# Epstein drag on a small sphere: notes as a chain of problems

**Setup and conventions.** A sphere of radius $a$ moves at constant velocity $\mathbf U$ through a gas at rest, without rotating. The gas has number density $n$, temperature $T$ and molecules of mass $m$, which I treat as points until Problem 7. I write $k$ for Boltzmann's constant and use the thermal speed of one velocity component,
$$c=\sqrt{kT/m}.$$

My premises are these:

- The radius $a$ is much smaller than the mean free path. Arriving molecules therefore carry the Maxwell distribution of the undisturbed gas, and I work at leading order in $a$ over the mean free path.
- The speed $U$ is much smaller than $c$. I keep terms linear in $U$, and Problem 6 derives the next one.
- The sphere is so much heavier than a molecule that I neglect its recoil within a single collision.
- A fraction $s$ of the molecules, the same at every point and for every incident velocity, leaves diffusely with the temperature $T$. The rest reflects specularly.

$F$ denotes the magnitude of the drag, which points against $\mathbf U$. The angle $\theta$ lies between $\mathbf U$ and the outward normal of a surface element, and $\mu=\cos\theta$.

## Problem 1. What arrives at one surface element?

In the frame of the sphere, find the number of molecules $J$ that strike unit area per unit time, and the normal momentum $P$ that they bring in. Expand both to first order in $U$.

**Solution.** In this frame the gas drifts with velocity $-\mathbf U$. Its drift component into the surface is
$$u=U\cos\theta,$$
positive on the front half of the sphere and negative on the rear half. Let $x$ be the thermal part of the inward velocity component. It has the distribution
$$\varphi(x)=\frac{1}{\sqrt{2\pi}\,c}\,e^{-x^2/2c^2}.$$
The total inward component is $x+u$, and a molecule arrives if this is positive. Hence
$$J(u)=n\int_{-u}^{\infty}(x+u)\,\varphi(x)\,dx,\qquad P(u)=nm\int_{-u}^{\infty}(x+u)^2\varphi(x)\,dx .$$

I differentiate with respect to $u$. The integrands vanish at the moving lower limit, so it adds nothing, and I get
$$\frac{dJ}{du}=n\int_{-u}^{\infty}\varphi\,dx,\qquad \frac12\,\frac{dP}{du}=m\,J(u).$$
At $u=0$ the integrals are elementary:
$$J(0)=\frac{nc}{\sqrt{2\pi}},\quad J'(0)=\frac n2,\quad P(0)=\frac{nmc^2}{2},\quad P'(0)=\frac{2nmc}{\sqrt{2\pi}} .$$
To first order, therefore,
$$J=\frac{nc}{\sqrt{2\pi}}+\frac{nu}{2},\qquad P=\frac{nmc^2}{2}+\frac{2nmc}{\sqrt{2\pi}}\,u .$$

The term $P(0)$ is half the gas pressure $nkT$. The other half comes from the molecules that leave.

## Problem 2. What is the drag if every molecule reflects specularly?

Set $s=0$ and sum the force over the sphere.

**Solution.** A specular reflection reverses the normal velocity component and leaves the tangential one as it was. The element thus feels the inward normal stress $2P$ and no shear stress. The part of this stress that opposes $\mathbf U$ is $2P\cos\theta$. With $dA=2\pi a^2\sin\theta\,d\theta$,
$$F_0=\int 2P\cos\theta\,dA .$$
The constant part of $P$ drops out because $\int\cos\theta\,dA=0$. For the linear part I need
$$\int\cos^2\theta\,dA=\frac{4\pi a^2}{3},$$
which gives
$$F_0=\frac{4nmcU}{\sqrt{2\pi}}\cdot\frac{4\pi a^2}{3}=\frac{16\pi}{3\sqrt{2\pi}}\,a^2nmcU .$$
Now $16\pi/\sqrt{2\pi}=8\sqrt{2\pi}$ and $mc=\sqrt{mkT}$, so
$$\boxed{F_0=\frac83\,a^2n\sqrt{2\pi mkT}\;U}$$

The front half is pressed harder than the rear half, and this difference is the whole specular drag.

## Problem 3. Can I get the same drag from scattering?

Show that specular reflection from a sphere sends molecules away with zero mean momentum. Then recompute $F_0$ without surface stresses.

**Solution.** I take a parallel beam of molecules with velocity $\mathbf v$ in the sphere's frame. A molecule that strikes where the normal makes the angle $\alpha$ with $-\mathbf v$ has impact parameter $a\sin\alpha$. The beam covers the disc $\pi a^2$ evenly, so the fraction of hits in $d\alpha$ is
$$\frac{2\pi a\sin\alpha\;d(a\sin\alpha)}{\pi a^2}=2\sin\alpha\cos\alpha\,d\alpha .$$
The reflection turns the velocity by $\pi-2\alpha$. The outgoing component along the original direction is $-v\cos2\alpha$, and its mean is
$$-v\int_0^{\pi/2}\cos2\alpha\,\sin2\alpha\,d\alpha=0 .$$
The transverse components average to zero by symmetry about the beam axis. On average, each molecule hands over its full incident momentum $m\mathbf v$.

Molecules of velocity $\mathbf v$ strike at the rate $\pi a^2v$ times their number density. The force on the sphere is therefore
$$\mathbf F=\pi a^2m\int f(\mathbf v)\,v\,\mathbf v\,d^3v ,$$
where $f$ is the Maxwell distribution with drift $-\mathbf U$. To first order,
$$f=f_0\left(1-\frac{\mathbf v\cdot\mathbf U}{c^2}\right),$$
with $f_0$ the distribution without drift. The $f_0$ term integrates to zero. In the second term, isotropy replaces the square of the component along $\mathbf U$ by $v^2/3$, so the drag is
$$F_0=\frac{\pi a^2nmU}{3c^2}\,\langle v^3\rangle .$$
The Maxwell speed distribution gives
$$\langle v^3\rangle=\sqrt{\frac2\pi}\,\frac1{c^3}\int_0^\infty v^5e^{-v^2/2c^2}dv=8\sqrt{\frac2\pi}\,c^3 .$$
Inserting this, I find $F_0=\frac83\sqrt{2\pi}\,a^2nmcU$, the result of Problem 2.

I also keep the by-product for later: $F_0$ equals the force from the *incident* momentum alone. What the surface does with the molecules afterwards cannot change that part.

## Problem 4. What changes if every molecule leaves diffusely?

Set $s=1$. The molecules leave each element with a half-Maxwellian flux at temperature $T$, centred on zero velocity in the sphere's frame. Each element emits as many molecules as it receives. Find the drag.

**Solution.** I split the force into incident momentum and recoil.

*Incident momentum.* The normal stress is now $P$ instead of $2P$, so it supplies half of the specular drag, $F_0/2$. The other half has to come from shear. The tangential drift of the gas has the component $-U\sin^2\theta$ along the direction of $\mathbf U$. The tangential and normal velocities are statistically independent, so the shear contribution to the drag is
$$\int mJ\,U\sin^2\theta\,dA .$$
The factor $U$ is already present, so $J(0)$ suffices. With $\int\sin^2\theta\,dA=8\pi a^2/3$ this becomes
$$\frac{nmcU}{\sqrt{2\pi}}\cdot\frac{8\pi a^2}{3}=\frac{F_0}{2} .$$
The two halves add up to $F_0$, as Problem 3 requires.

*Recoil.* Diffusely emitted molecules have no mean tangential momentum. Their mean normal speed, weighted by flux, is
$$\bar w=\frac{\int_0^\infty w^2e^{-w^2/2c^2}dw}{\int_0^\infty w\,e^{-w^2/2c^2}dw}=c\sqrt{\frac\pi2} .$$
Each element is thus pushed inward by the stress $mJ\bar w$. The uniform part of $J$ cancels over the sphere. The part $nu/2$ remains, since the front receives more molecules than the rear and so emits more:
$$F_{\rm rec}=m\bar w\,\frac{nU}{2}\int\cos^2\theta\,dA=\frac{2\pi}{3}\sqrt{\frac\pi2}\;a^2nmcU .$$
Relative to the specular drag this is
$$\frac{F_{\rm rec}}{F_0}=\frac{2\pi}{8}\cdot\frac{\sqrt{\pi/2}}{\sqrt{2\pi}}=\frac\pi8 .$$

Fully diffuse emission gives $F=F_0(1+\pi/8)$. The drag exceeds the specular value by 39.3 percent.

## Problem 5. How do the two kinds of reflection combine?

Find the drag for a general $s$. Then find what replaces the result if the diffuse molecules leave with a uniform surface temperature $T_s$ instead of $T$.

**Solution.** The fraction $s$ applies equally to all incident molecules. The force is a sum over molecules, so the two limits mix linearly:
$$F=(1-s)F_0+sF_0\left(1+\frac\pi8\right).$$
This is the Epstein drag,
$$\boxed{F=\frac83\,a^2n\sqrt{2\pi mkT}\left(1+\frac{\pi s}{8}\right)U}$$

For the second part, the incident momentum does not know about $T_s$, and the balance of arriving and leaving molecules still fixes the emitted number. The one quantity that changes is the mean normal speed of emission, which becomes $\sqrt{\frac\pi2\,\frac{kT_s}{m}}$. Hence
$$F=F_0\left(1+\frac{\pi s}{8}\sqrt{\frac{T_s}{T}}\right).$$
At $T_s=T$ I recover the boxed law. A hotter surface raises the drag at fixed gas conditions, through the recoil term.

## Problem 6. How slow must the sphere be?

Find the first correction in $U/c$ to the boxed law.

**Solution.** I treat the incident momentum and the recoil separately again.

*Incident momentum.* The averaging in Problem 3 held for each velocity $\mathbf v$ separately, without any condition on $U$. The incident part therefore equals the specular drag at any speed:
$$F_{\rm in}=4\pi a^2\int_{-1}^{1}\mu\,P(U\mu)\,d\mu .$$
Odd powers of $u$ in $P$ survive this integral, and even powers cancel. Two further derivatives of the relation for $dP/du$ in Problem 1 give
$$P'''(u)=2\varphi(u)\,nm,\qquad P'''(0)=\sqrt{\frac2\pi}\,\frac{nm}{c} .$$
The linear and cubic terms together yield
$$F_{\rm in}=\frac{4\pi a^2nmcU}{\sqrt{2\pi}}\left(\frac43+\frac{2U^2}{15c^2}+\dots\right)=F_0\left(1+\frac{U^2}{10c^2}+\dots\right),$$
where the omitted terms are of relative order $U^4/c^4$.

*Recoil.* Here I pair the element at $\theta$ with the one at $\pi-\theta$. What counts is the difference
$$J(u)-J(-u)=n\int_{-\infty}^{\infty}(x+u)\,\varphi(x)\,dx=nu .$$
To reach it I substituted $x\to-x$ in the second integral, which then fills in the missing part of the range. The difference is linear in $u$ at every speed, so the recoil term keeps its form $\pi sF_0/8$.

Altogether
$$F=F_0\left(1+\frac{\pi s}{8}+\frac{U^2}{10c^2}+\dots\right).$$
The relative correction to the boxed law is
$$\epsilon=\frac{U^2}{10c^2\,(1+\pi s/8)} .$$

$U/c$ is varied in the plot of $F/F_0$, with $s=1$ held fixed; the full result uses the integral for $F_{\rm in}$ without expansion. The first correction follows the full drag closely up to $U=c$. At higher speeds it rises above the full result, while the boxed law stays below.

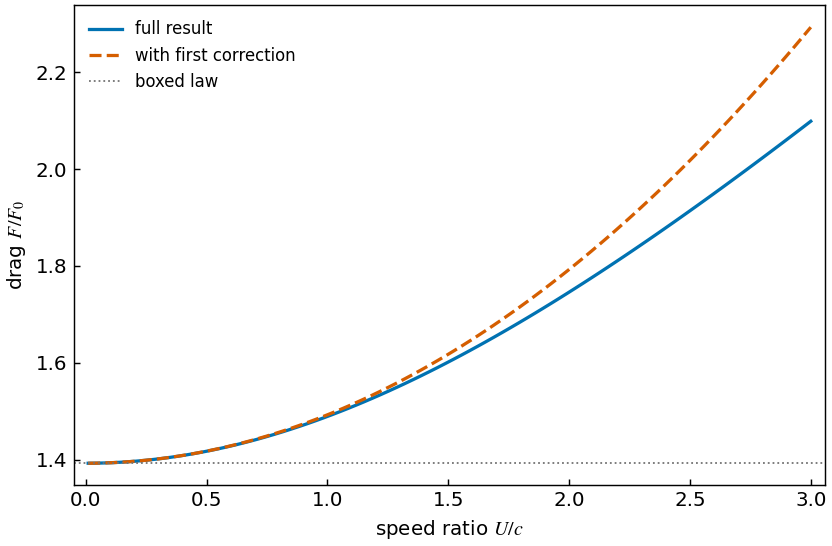

## Problem 7. A tungsten particle in nitrogen

A spherical tungsten particle of diameter $D=$ 5 nm is held at rest in a horizontal stream of nitrogen. The gas has a pressure of 101325 Pa, a temperature of 300 K and a speed of 1 m/s. Its molecules have the mass 28.014 amu.

For the model I assume a hard-sphere molecular diameter $d=$ 0.37 nm, a diffuse fraction $s=$ 0.9 and a particle density $\rho=$ 19 g/cm³. The particle has the temperature of the gas.

(a) Check the premises, taking a ratio below 0.05 as small. (b) Find the drag. (c) The particle carries one elementary charge $e$. Which horizontal electric field holds it in place? (d) The same particle is launched at 1 m/s into nitrogen at rest, with no field. How far does it travel along its launch direction?

**Solution.**

**(a) Premises.** The ideal gas law gives
$$n=\frac{p}{kT},$$
which is 2.45 × 10²⁵ m⁻³. The hard-sphere mean free path is
$$\lambda=\frac{1}{\sqrt2\,\pi d^2n},$$
or 67.2 nm.

The molecules now have a finite size. A molecule touches the particle when the two centres are
$$a=\frac{D+d}{2}$$
apart. The centre of the molecule then moves like a point that meets a sphere of this radius, so this $a$, equal to 2.69 nm, belongs in the drag law. Compared with $a=D/2$, it raises the drag by the factor $(1+d/D)^2=$ 1.15.

The three ratios that the premises require to be small are:

| Ratio | Value |
|---|---|
| $a/\lambda$ | 0.0400 |
| $U/c$, with $c=$ 298 m/s | 0.00335 |
| $m/M$, with $M=\pi\rho D^3/6$ | 3.74 × 10⁻⁵ |

All three lie below 0.05. The speed correction of Problem 6 is $\epsilon=$ 8.30 × 10⁻⁷.

**(b) Drag.** I write $F=\gamma U$ with the friction coefficient
$$\gamma=\frac83\,a^2n\sqrt{2\pi mkT}\left(1+\frac{\pi s}{8}\right).$$
The assumed $s$ and its two limits give:

| Diffuse fraction $s$ | $\gamma$ in kg/s | $F$ in N |
|---|---|---|
| zero | 1.64 × 10⁻¹⁴ | 1.64 × 10⁻¹⁴ |
| 0.9 | 2.21 × 10⁻¹⁴ | 2.21 × 10⁻¹⁴ |
| one | 2.28 × 10⁻¹⁴ | 2.28 × 10⁻¹⁴ |

The drag in the model is thus 2.21 × 10⁻¹⁴ N, directed along the stream. The particle's density does not enter it.

**(c) Holding field.** I leave out the attraction between the charge and the molecules, so that $\gamma$ keeps its value. The electric force $eE$ has to balance the drag along the stream:
$$E=\frac{\gamma U}{e}.$$
This is 1380 V/cm. For a positive charge the field points upstream.

**(d) Stopping distance.** Along the launch direction, the mean velocity $U(t)$ obeys
$$M\frac{dU}{dt}=-\gamma U,\qquad U(t)=U(0)\,e^{-t/\tau},\qquad \tau=\frac M\gamma .$$
The model's relaxation time $\tau$ is 56.2 ns. Integrating the velocity over all times gives the mean distance
$$\ell=U(0)\,\tau,$$
which is 56.2 nm.

With $M\propto D^3$ and $\gamma\propto(D+d)^2$, the distance scales as $D^3/(D+d)^2$ at fixed gas conditions, density and launch speed. For $D\gg d$, still with $a\ll\lambda$, it becomes proportional to $D$.